\section*{Stability of FeO between iron and Fe$_3$O$_4$}

\paragraph{Problem.}
A model iron--oxygen system contains three solids: Fe, FeO and Fe$_3$O$_4$. They are pure, stoichiometric and mutually insoluble, with no interface or strain energy and with Gibbs energies independent of pressure. Gases are ideal, and the standard pressure is $p^\circ=1$~bar. The following enthalpies and entropies of formation from Fe, H$_2$ and O$_2$ are assumed round values, independent of temperature, so all numerical results are the model's.

\begin{center}
\begin{tabular}{lcc}
 & $\Delta_fH$ (kJ\,mol$^{-1}$) & $\Delta_fS$ (J\,mol$^{-1}$\,K$^{-1}$) \\
\hline
FeO & $-265$ & $-65$ \\
Fe$_3$O$_4$ & $-1110$ & $-320$ \\
H$_2$O (gas) & $-250$ & $-55$ \\
\end{tabular}
\end{center}

(a) Derive the condition for an oxide MO$_a$ to be stable between the metal M and the oxide MO$_b$, with $0<a<b$.
(b) Find the disproportionation temperature $T_d$ of FeO and the side of it on which FeO is stable.
(c) Locate the phase boundaries at $1000$~K and $700$~K, as oxygen potentials and as ratios $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ of a process gas.
(d) Find the shift of $T_d$ when $\Delta_fH$ of FeO is raised by $\delta=1$~kJ\,mol$^{-1}$.

\paragraph{Solution (a). What is minimised.}
The amount of metal is fixed, and the gas is an oxygen reservoir at temperature $T$. Its oxygen potential, $\mu=RT\ln(p_{\mathrm{O_2}}/p^\circ)$, is the chemical potential of O$_2$ measured from the standard state at the same $T$. Let $g_x=h_x-Ts_x$ be the standard Gibbs energy of formation of MO$_x$ per mole of metal, with $g_0=0$. Forming MO$_x$ takes $x/2$ moles of O$_2$ from the reservoir and changes the total Gibbs energy by
\begin{equation}
\omega_x=g_x-\frac{x}{2}\,\mu .
\end{equation}
A mixture has a weighted mean of the $\omega_x$, so the phase with the lowest $\omega_x$ is the stable one.

\paragraph{Where the lines come from.}
Equating the $\omega_x$ in pairs gives the potentials of the couples M/MO$_a$, MO$_a$/MO$_b$ and M/MO$_b$, in that order:
\begin{equation}\label{eq:lines}
\mu_1=\frac{2g_a}{a},\qquad
\mu_2=\frac{2(g_b-g_a)}{b-a},\qquad
\mu_3=\frac{2g_b}{b}.
\end{equation}
Each is per mole of O$_2$ and is a straight line in $T$.

\paragraph{Why their order decides.}
The intermediate oxide must lie below both neighbours. Since
\begin{equation}
\omega_a-\omega_0=\frac{a}{2}(\mu_1-\mu),\qquad
\omega_a-\omega_b=\frac{b-a}{2}(\mu-\mu_2),
\end{equation}
it does so when $\mu_1<\mu<\mu_2$. Such a window exists if and only if
\begin{equation}
\mu_1<\mu_2 .
\end{equation}

\paragraph{Why the gas drops out.}
The disproportionation
\begin{equation}\label{eq:disp}
b\,\mathrm{MO}_a\rightarrow(b-a)\,\mathrm{M}+a\,\mathrm{MO}_b
\end{equation}
exchanges no oxygen with the gas, and its Gibbs energy is $\Delta G_d=ag_b-bg_a=\Delta H_d-T\Delta S_d$. Subtracting the first two potentials in \eqref{eq:lines} gives
\begin{equation}\label{eq:width}
\mu_2-\mu_1=\frac{2\,\Delta G_d}{a(b-a)} .
\end{equation}
The window is therefore open when $\Delta G_d>0$. For $\Delta S_d\neq0$ the lines meet at
\begin{equation}\label{eq:Td}
T_d=\frac{\Delta H_d}{\Delta S_d},
\end{equation}
which is positive when $\Delta H_d$ and $\Delta S_d$ have the same sign. Because $\Delta G_d=\Delta S_d\,(T_d-T)$, the oxide MO$_a$ has a window above $T_d$ if both are negative, and below $T_d$ if both are positive.

\paragraph{What the third line does.}
From \eqref{eq:lines},
\begin{equation}
\mu_3=\frac{a}{b}\,\mu_1+\frac{b-a}{b}\,\mu_2 .
\end{equation}
This weighted mean lies between the other two lines and passes through their crossing. When the window is open, $\mu_3$ falls inside it and the couple M/MO$_b$ is metastable. When $\mu_2<\mu_1$, MO$_a$ is lowest at no $\mu$, and $\mu_3$ is the phase boundary.

\paragraph{(b) Counting per mole of iron.}
Here $a=1$ and $b=4/3$, so $h_b$ and $s_b$ are one third of the tabulated values for Fe$_3$O$_4$. Then
\begin{align}
\mu_1&=-530\ \mathrm{kJ\,mol^{-1}}+(130\ \mathrm{J\,mol^{-1}\,K^{-1}})\,T,\\
\mu_2&=-630\ \mathrm{kJ\,mol^{-1}}+(250\ \mathrm{J\,mol^{-1}\,K^{-1}})\,T,\\
\mu_3&=-555\ \mathrm{kJ\,mol^{-1}}+(160\ \mathrm{J\,mol^{-1}\,K^{-1}})\,T.
\end{align}
Three times reaction \eqref{eq:disp} is $4\,\mathrm{FeO}\rightarrow\mathrm{Fe}+\mathrm{Fe_3O_4}$, with $\Delta H=\Delta_fH(\mathrm{Fe_3O_4})-4\Delta_fH(\mathrm{FeO})$ and $\Delta S$ formed likewise. The factor three cancels in \eqref{eq:Td}:
\begin{equation}
T_d=\frac{-50\ \mathrm{kJ\,mol^{-1}}}{-60\ \mathrm{J\,mol^{-1}\,K^{-1}}}=833\ \mathrm{K}.
\end{equation}
Both quantities are negative, so the model's FeO has its window above $T_d$. At $T_d$ the three solids coexist at $\mu=-422$~kJ\,mol$^{-1}$, or $\log_{10}(p_{\mathrm{O_2}}/p^\circ)=-26.4$.

\paragraph{(c) From potential to gas composition.}
Let $g_w$ be the standard Gibbs energy of formation of water vapour. Equilibrium of $2\,\mathrm{H_2}+\mathrm{O_2}\rightleftharpoons2\,\mathrm{H_2O}$ requires $\mu=2g_w+2RT\ln r$, so
\begin{equation}
r=\exp\!\left(\frac{\mu-2g_w}{2RT}\right).
\end{equation}

At $1000$~K, $g_w=-195$~kJ\,mol$^{-1}$, $\mu_1=-400$~kJ\,mol$^{-1}$ and $\mu_2=-380$~kJ\,mol$^{-1}$. FeO is stable for
\begin{equation}
0.548<r<1.82.
\end{equation}
A drier gas reduces it to iron, and a wetter gas oxidises it to Fe$_3$O$_4$.

At $700$~K the order is reversed: $\mu_1=-439$~kJ\,mol$^{-1}$ and $\mu_2=-455$~kJ\,mol$^{-1}$. By \eqref{eq:width}, the Gibbs energy of $4\,\mathrm{FeO}\rightarrow\mathrm{Fe}+\mathrm{Fe_3O_4}$ is $(\mu_2-\mu_1)/2=-8.0$~kJ\,mol$^{-1}$, so no gas composition stabilises FeO. The boundary is $\mu_3=-443$~kJ\,mol$^{-1}$. With $g_w=-212$~kJ\,mol$^{-1}$, iron is stable below $r=0.179$ and Fe$_3$O$_4$ above it.

Temperature is varied in the plot of the three oxygen potentials, with the tabulated enthalpies and entropies held fixed. The lines cross at $T_d=833$~K, and at higher temperatures FeO is stable in the widening wedge between $\mu_1$ and $\mu_2$, with iron below the wedge and Fe$_3$O$_4$ above it. At lower temperatures $\mu_2<\mu_1$, and the only phase boundary is $\mu_3$, between iron and Fe$_3$O$_4$.

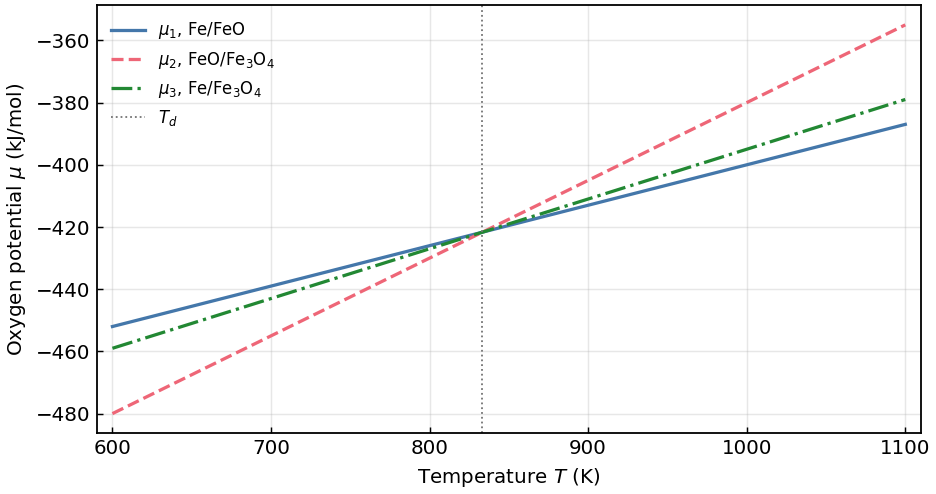

\paragraph{(d) Why a small enthalpy change matters.}
The formation enthalpy of FeO enters $\Delta H$ with coefficient $-4$, and $\Delta S$ is unchanged. Hence
\begin{equation}
\delta T_d=-\frac{4\delta}{\Delta S}=66.7\ \mathrm{K}.
\end{equation}
A change of $0.38$\% in that formation enthalpy raises $T_d$ by $8.0$\%.